\section*{Wavefront change from uniform densification of a silica plate}

\subsection*{Problem}

A plane-parallel plate of silica glass, of thickness $L$ and refractive index $n$, stands in air in a collimated beam of vacuum wavelength $\lambda$. Its mass density changes uniformly from $\rho$ to $\rho(1+x)$. The plate is free to change its size, and the polarisability of its constituents stays constant.

\begin{enumerate}
\item[(a)] Derive the change of optical path to first order in $x$.
\item[(b)] Decide whether the change of index or the change of thickness prevails, and find the sign of the result for densification and for rarefaction.
\item[(c)] Find the term of second order in $x$.
\item[(d)] Find the wavefront error when a changed plate covers part of a pupil and an unchanged plate covers the rest.
\item[(e)] Evaluate the results for a model of hydrogen-loaded silica that has been rarefied by exposure at low fluence at 193 nm.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The glass is homogeneous, isotropic, non-magnetic and transparent at the wavelength $\lambda$, with $n>1$. It consists of polarisable units, $N$ per unit volume, whose spacing is small compared with $\lambda$. In a local electric field $E_{\mathrm{loc}}$ a unit acquires the mean dipole moment $p=\alpha E_{\mathrm{loc}}$. The polarisability $\alpha$ is real and positive and is taken at the frequency of the light.
\item[P2.] Around any unit the other units are distributed isotropically, and each is counted as a point dipole with the mean moment $p$. Premises P1 and P2 hold before and after the change.
\item[P3.] The change of density is the same throughout the plate. No matter enters or leaves, the number of units is conserved, and $\alpha$ keeps its value.
\item[P4.] The change of size that the glass takes up when free of stress is the same in all directions. No mount or surrounding glass exerts a force on the plate.
\item[P5.] The light is a monochromatic plane wave at normal incidence. The wave that crosses the plate once is considered, without multiply reflected waves. The index of air is set equal to 1.
\end{enumerate}

SI units are used. The fractional density change is
\begin{equation}
x=\frac{\tilde\rho-\rho}{\rho},
\label{eq:x}
\end{equation}
where a tilde marks a quantity after the change. Thus $x>0$ is densification and $x<0$ is rarefaction. The light travels towards $+z$, and a wave in air is written $\exp[i(k_0z-\omega t)]$ with $k_0=2\pi/\lambda$. The change of optical path $W$ is the value after the change minus the value before it, both taken between the same two planes fixed in the air.

\subsection*{Solution (a): the change of optical path}

\paragraph{Step 1. The local field.}
To relate the index to the density, we first need the field that acts on one unit. Draw a sphere of radius $a$ about that unit, with $a$ large compared with the spacing of the units and small compared with $\lambda$. By P1 such a sphere exists. Across it the polarisation $P=Np$ is uniform and the fields may be found by electrostatics. The local field is the sum of three parts: the macroscopic field $E$, the field of the polarisation charge on the wall of the spherical cavity, and the field of the other units inside the sphere.

Measure the polar angle $\theta$ from the direction of the polarisation. The outward normal of the surrounding glass points towards the centre, so the wall carries the surface charge density $-P\cos\theta$. A wall element of area $a^2\,d\Omega$ produces at the centre a field whose component along the polarisation is $P\cos^2\theta\,d\Omega/(4\pi\varepsilon_0)$. The transverse components cancel on integration over the azimuth. Hence
\begin{equation}
E_{\mathrm{wall}}=\frac{P}{4\pi\varepsilon_0}\,2\pi\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{P}{3\varepsilon_0}.
\label{eq:wall}
\end{equation}
A dipole inside the sphere, at distance $r$ and polar angle $\theta$, contributes the component $p\,(3\cos^2\theta-1)/(4\pi\varepsilon_0r^3)$. By P2 all directions have equal weight, and
\begin{equation}
\int_0^\pi(3\cos^2\theta-1)\sin\theta\,d\theta=0,
\label{eq:inner}
\end{equation}
so the units inside contribute no mean field. The local field is therefore
\begin{equation}
E_{\mathrm{loc}}=E+\frac{P}{3\varepsilon_0}.
\label{eq:local}
\end{equation}

\paragraph{Step 2. The Lorentz--Lorenz relation.}
By P1 the polarisation is $P=N\alpha E_{\mathrm{loc}}$. In a non-magnetic transparent medium it is also $P=\varepsilon_0(n^2-1)E$. The second expression turns Eq.~\eqref{eq:local} into $E_{\mathrm{loc}}=(n^2+2)E/3$. Equating the two expressions for $P$ and cancelling $E$ gives $\varepsilon_0(n^2-1)=N\alpha(n^2+2)/3$, that is
\begin{equation}
\frac{n^2-1}{n^2+2}=\frac{N\alpha}{3\varepsilon_0}\equiv A.
\label{eq:LL}
\end{equation}
The left side rises from 0 towards 1 as $n$ rises from 1, so $0<A<1$, and each such value of $A$ belongs to one index.

\paragraph{Step 3. The index after the change.}
By P3 both the mass and the number of units are conserved. The number density therefore changes in the same ratio as the mass density, $\tilde N=N(1+x)$. Since $\alpha$ is unchanged, Eq.~\eqref{eq:LL} applied to the changed glass reads
\begin{equation}
\frac{\tilde n^2-1}{\tilde n^2+2}=A\,(1+x).
\label{eq:LLx}
\end{equation}
This equation is linear in $\tilde n^2$. Solving it and inserting $A$ from Eq.~\eqref{eq:LL} gives
\begin{equation}
\tilde n^2=\frac{1+2(1+x)A}{1-(1+x)A}=\frac{3n^2+2(n^2-1)x}{3-(n^2-1)x}.
\label{eq:nx}
\end{equation}
The new index is finite and greater than 1 when $0<A(1+x)<1$, which is the interval
\begin{equation}
-1<x<\frac{3}{n^2-1}.
\label{eq:range}
\end{equation}
All statements below refer to this interval.

To find the rate of change of the index, take the logarithm of Eq.~\eqref{eq:LLx} and differentiate with respect to $x$:
\begin{equation}
\left(\frac{2\tilde n}{\tilde n^2-1}-\frac{2\tilde n}{\tilde n^2+2}\right)\frac{d\tilde n}{dx}
=\frac{6\tilde n}{(\tilde n^2-1)(\tilde n^2+2)}\,\frac{d\tilde n}{dx}=\frac{1}{1+x}.
\label{eq:logdiff}
\end{equation}
It follows that
\begin{equation}
\frac{d\tilde n}{dx}=\frac{g(\tilde n)}{1+x},\qquad g(n)\equiv\frac{(n^2-1)(n^2+2)}{6n}.
\label{eq:g}
\end{equation}
At $x=0$ we have $\tilde n=n$, so the change of index is
\begin{equation}
\Delta n=\tilde n-n=g(n)\,x+O(x^2).
\label{eq:dn}
\end{equation}
Because $g(n)>0$ for $n>1$, densification raises the index.

\paragraph{Step 4. The thickness after the change.}
By P3 and P4 each element of the glass, when free of stress, scales all its lengths by the same factor $s$. The displacement field $\mathbf u=(s-1)\,\mathbf r$ gives every element this change of size at once, without gaps or overlaps. No elastic strain remains, so the stress vanishes. A vanishing stress satisfies both the condition of equilibrium in the interior and the condition of force-free faces. The plate thus keeps its shape, its faces remain plane and parallel, and there is no stress-induced term to add to Eq.~\eqref{eq:dn}.

The volume is multiplied by $s^3$. Conservation of mass requires $(1+x)s^3=1$, and therefore
\begin{equation}
\tilde L=L\,(1+x)^{-1/3}.
\label{eq:Lx}
\end{equation}
The binomial expansion gives
\begin{equation}
\Delta L=\tilde L-L=-\frac{Lx}{3}+O(x^2).
\label{eq:dL}
\end{equation}
The factor $1/3$ arises because the change of volume is shared equally among three directions, one of which lies along the beam.

\paragraph{Step 5. The optical path between fixed planes.}
Place the reference planes at $z=0$ and $z=D$, far enough apart that the plate lies between them before and after the change. Let the front face be at $z=z_0$. A ray crosses a length $z_0$ of air, a length $L$ of glass and a length $D-z_0-L$ of air. Its optical path is
\begin{equation}
\Lambda=z_0+nL+(D-z_0-L)=D+(n-1)L.
\label{eq:path}
\end{equation}
The position $z_0$ has dropped out, so it does not matter which face moves when the plate shrinks. The thickness is multiplied by $n-1$ because any length vacated by the glass is filled by air. After the change the path is $\tilde\Lambda=D+(\tilde n-1)\tilde L$. Subtracting, and using Eq.~\eqref{eq:Lx}, we obtain
\begin{equation}
W(x)=\tilde\Lambda-\Lambda=L\left[(\tilde n-1)(1+x)^{-1/3}-(n-1)\right],
\label{eq:W}
\end{equation}
with $\tilde n$ given by Eq.~\eqref{eq:nx}. No expansion in $x$ has been made in this expression.

\paragraph{Step 6. From optical path to wavefront.}
At normal incidence the Fresnel amplitude coefficients for entering and leaving the plate are $2/(n+1)$ and $2n/(n+1)$. Both are real and positive, so the faces add no phase, either before or after the change. By P5 the wave behind the original plate is
\begin{equation}
E(z,t)=\frac{4n}{(n+1)^2}\,E_0\exp\left\{i\left[k_0z+k_0(n-1)L-\omega t\right]\right\},
\label{eq:field}
\end{equation}
where $E_0$ is the incident amplitude. The change replaces $(n-1)L$ by $(n-1)L+W$. At a fixed point and time the phase therefore changes by
\begin{equation}
\varphi=k_0W=\frac{2\pi W}{\lambda}.
\label{eq:phase}
\end{equation}
A surface of given phase at a given time keeps $z+W$ constant, so it is displaced by $\Delta z=-W$. A positive $W$ is thus a retardation of the wavefront, and a negative $W$ is an advance.

\paragraph{Step 7. First order in the density change.}
Put $\tilde n=n+\Delta n$ and $\tilde L=L+\Delta L$ into $W=(\tilde n-1)\tilde L-(n-1)L$ and multiply out:
\begin{equation}
W=L\,\Delta n+(n-1)\,\Delta L+\Delta n\,\Delta L.
\label{eq:split}
\end{equation}
By Eqs.~\eqref{eq:dn} and \eqref{eq:dL} the last product is of second order in $x$. The first-order parts of the other two terms are the index term and the thickness term,
\begin{equation}
W_n=Lx\,g(n),\qquad W_L=-Lx\,\frac{n-1}{3}.
\label{eq:terms}
\end{equation}
Their sum $W_1=W_n+W_L$ is the answer to part (a). Under P1 to P5, $W=W_1+O(x^2)$ with
\begin{equation}
\boxed{\,W_1=Lx\left[\frac{(n^2-1)(n^2+2)}{6n}-\frac{n-1}{3}\right]\equiv Lx\,K(n).\,}
\label{eq:result}
\end{equation}

\subsection*{Solution (b): the sign}

\paragraph{Step 8. Comparison of the two terms.}
The terms in Eq.~\eqref{eq:terms} have opposite signs. To decide between them, write $n^2-1=(n-1)(n+1)$ and bring $K$ to a common denominator:
\begin{equation}
K(n)=\frac{n-1}{6n}\left[(n+1)(n^2+2)-2n\right]=\frac{(n-1)(n^3+n^2+2)}{6n}.
\label{eq:K}
\end{equation}
Every factor is positive for $n>1$, so $K>0$ and $W_1$ has the sign of $x$. The ratio of the magnitudes of the two terms is
\begin{equation}
Q=\left|\frac{W_n}{W_L}\right|=\frac{(n+1)(n^2+2)}{2n}=3+\frac{(n-1)(n^2+2n-2)}{2n}.
\label{eq:Q}
\end{equation}
The last form follows from the factorisation $n^3+n^2-4n+2=(n-1)(n^2+2n-2)$. For $n>1$ both of these factors are positive, so $Q>3$. The index term is more than three times as large as the thickness term, whatever the thickness of the plate.

\paragraph{Step 9. Origin of the imbalance.}
The excess path of the plate over air can be written as a product,
\begin{equation}
(n-1)L=\frac{n-1}{N}\,(NL).
\label{eq:product}
\end{equation}
The second factor is the number of units per unit area of the plate. By Eq.~\eqref{eq:Lx} it is multiplied by $(1+x)(1+x)^{-1/3}=(1+x)^{2/3}$. Shrinkage along the beam leaves this number unchanged, whereas shrinkage in the two transverse directions brings more units into each unit of area. Its fractional change to first order is $2x/3$. By Eq.~\eqref{eq:dn} the fractional change of the first factor is $[g/(n-1)-1]\,x$. Adding the two fractional changes and multiplying by $(n-1)L$ reproduces $W_1$, with the coefficient in the form
\begin{equation}
K(n)=\frac{2}{3}(n-1)+\frac{(n-1)^2(n^2+2n-2)}{6n}.
\label{eq:parts}
\end{equation}
Both parts are positive: on densification the ray meets more units, and each unit contributes more to the excess path. As $n\to1$ the second part vanishes faster than the first, and $K/(n-1)\to2/3$.

\paragraph{Step 10. The sign for a finite change.}
Differentiate Eq.~\eqref{eq:W} with the product rule and insert Eq.~\eqref{eq:g}:
\begin{equation}
\frac{dW}{dx}=L\left[\frac{g(\tilde n)}{(1+x)^{4/3}}-\frac{\tilde n-1}{3(1+x)^{4/3}}\right]=\frac{L\,K(\tilde n)}{(1+x)^{4/3}}.
\label{eq:slope}
\end{equation}
Throughout the interval \eqref{eq:range} we have $\tilde n>1$, so $K(\tilde n)>0$ by Eq.~\eqref{eq:K}. Hence $W$ increases strictly with $x$. Since $W(0)=0$, the sign of $W$ is the sign of $x$ on the whole interval.

The answer to part (b) is that the change of index prevails. A densified plate is thinner, yet it lengthens the optical path and retards the wavefront. A rarefied plate is thicker, yet it shortens the optical path and advances the wavefront.

How closely does the first-order balance of index and thickness describe a finite change of density? The figure shows $W/L$ from Eq.~\eqref{eq:W} against $x$ for an assumed index $n=1.56$, together with the two terms of Eq.~\eqref{eq:terms} and their sum $W_1$, each divided by $L$, over a range of $x$ made wide enough to reveal the curvature. The index term is 3.64 times as steep as the opposing thickness term, and the unexpanded result keeps the sign of $x$ and lies only slightly above the first-order line on both sides of $x=0$.

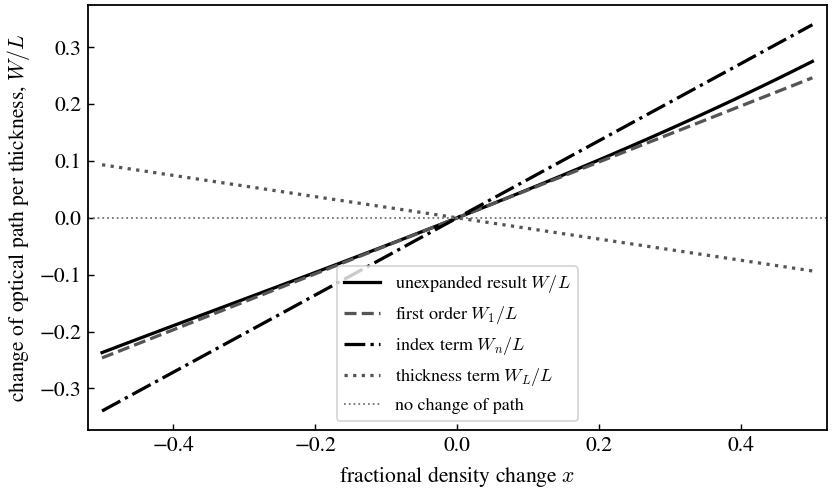

\subsection*{Solution (c): the second-order term}

\paragraph{Step 11. The second derivative.}
Multiplying out Eq.~\eqref{eq:K} and differentiating with respect to $n$ gives
\begin{equation}
K(n)=\frac{1}{6}\left(n^3-n+2-\frac{2}{n}\right),\qquad K'(n)=\frac{1}{6}\left(3n^2-1+\frac{2}{n^2}\right).
\label{eq:Kprime}
\end{equation}
Now differentiate Eq.~\eqref{eq:slope} once more. The chain rule and Eq.~\eqref{eq:g} give $dK(\tilde n)/dx=K'(\tilde n)\,g(\tilde n)/(1+x)$, and the power of $1+x$ supplies a factor $-4/3$. Thus
\begin{equation}
\frac{d^2W}{dx^2}=\frac{2L\,K_2(\tilde n)}{(1+x)^{7/3}},\qquad K_2(n)\equiv\frac{1}{2}\,g(n)\,K'(n)-\frac{2}{3}\,K(n).
\label{eq:K2}
\end{equation}
Taylor's theorem about $x=0$ then yields the answer to part (c),
\begin{equation}
W=L\left[K(n)\,x+K_2(n)\,x^2\right]+O(x^3).
\label{eq:series}
\end{equation}
The ratio of the second-order term to the first-order term is
\begin{equation}
\eta=\frac{K_2(n)}{K(n)}\,x,
\label{eq:eta}
\end{equation}
which does not depend on $L$. The first-order term is odd in $x$ and the second-order term is even. Equal fractional rises and falls of density therefore produce path changes that are equal and opposite to first order, and whose sum is $2x^2LK_2$ to second order.

\subsection*{Solution (d): the wavefront error over a pupil}

\paragraph{Step 12. A step in the wavefront.}
If the changed plate covers the whole beam, $W$ is the same for all rays. The wavefront then stays plane, and the phase factor $e^{i\varphi}$ drops out of the intensity. A wavefront error requires a difference of path between parts of the beam.

Let a changed plate cover a fraction $f$ of the area of a pupil, and let an unchanged plate of thickness $L$ and index $n$ cover the rest. The plates are not joined, so P4 holds for each. Take the amplitude to be uniform over the pupil and the seam to have zero width. The path change is $W$ on the fraction $f$ and zero elsewhere. Its mean is $fW$ and its mean square is $fW^2$, so its root-mean-square deviation from the mean is
\begin{equation}
\sigma=\sqrt{fW^2-f^2W^2}=|W|\sqrt{f(1-f)}.
\label{eq:rms}
\end{equation}

Let an aberration-free lens focus this beam. In scalar Fraunhofer diffraction the amplitude at the focal point on the axis is proportional to the mean of the field over the pupil, here to $1-f+fe^{i\varphi}$. The intensity at that point, divided by its value for $W=0$, is
\begin{equation}
S=(1-f)^2+f^2+2f(1-f)\cos\varphi=1-4f(1-f)\sin^2\frac{\varphi}{2},
\label{eq:S}
\end{equation}
where $\cos\varphi=1-2\sin^2(\varphi/2)$ has been used. Equations~\eqref{eq:rms} and \eqref{eq:S} answer part (d). For a given $W$, both the wavefront error and the loss of axial intensity vanish at $f=0$ and $f=1$ and are greatest at $f=1/2$.

\subsection*{Solution (e): numerical illustration}

Consider a model of a hydrogen-loaded silica plate that has been rarefied by uniform exposure at low fluence at $\lambda=193$ nm. The model obeys P1 to P5. Its assumed parameters are the index $n=1.56$, the thickness $L=40$ mm and the density change $x=-5 \times 10^{-7}$. The hydrogen content and the exposure enter through the assumed sign and size of $x$. The values below are results of this model.

The coefficients of Eqs.~\eqref{eq:g} and \eqref{eq:result} are
\begin{equation}
g=0.6791,\qquad \frac{n-1}{3}=0.1867,\qquad K=0.4924.
\end{equation}
By Eqs.~\eqref{eq:dn} and \eqref{eq:dL} the index falls and the plate thickens. To first order, with ppm for parts per million,
\begin{equation}
\Delta n=-0.340\ \mathrm{ppm},\qquad \Delta L=6.67\ \mathrm{nm}.
\end{equation}
The two contributions of Eq.~\eqref{eq:terms} are
\begin{equation}
W_n=-13.58\ \mathrm{nm},\qquad W_L=3.73\ \mathrm{nm}.
\end{equation}
Their magnitudes stand in the ratio $Q=3.64$, which exceeds 3 as Eq.~\eqref{eq:Q} requires. Their sum and the corresponding phase change are
\begin{equation}
W_1=-9.85\ \mathrm{nm},\qquad \frac{W_1}{\lambda}=-0.0510,\qquad \varphi=-0.321\ \mathrm{rad}.
\end{equation}
Equation~\eqref{eq:K2} gives $K_2=0.0748$, so the relative size of the second-order term is $\eta=-0.076$ ppm. The unexpanded expression \eqref{eq:W} differs from $W_1$ by less than one part in a million for these parameters.

If the rarefied plate covers an assumed fraction $f=0.5$ of the pupil and an unchanged plate covers the rest, Eqs.~\eqref{eq:rms} and \eqref{eq:S} give
\begin{equation}
\sigma=4.92\ \mathrm{nm},\qquad S=0.975.
\end{equation}
The rarefied model plate is thus thicker by 6.67 nm, and the wavefront that has crossed it leads the wavefront from the unchanged plate by 9.85 nm.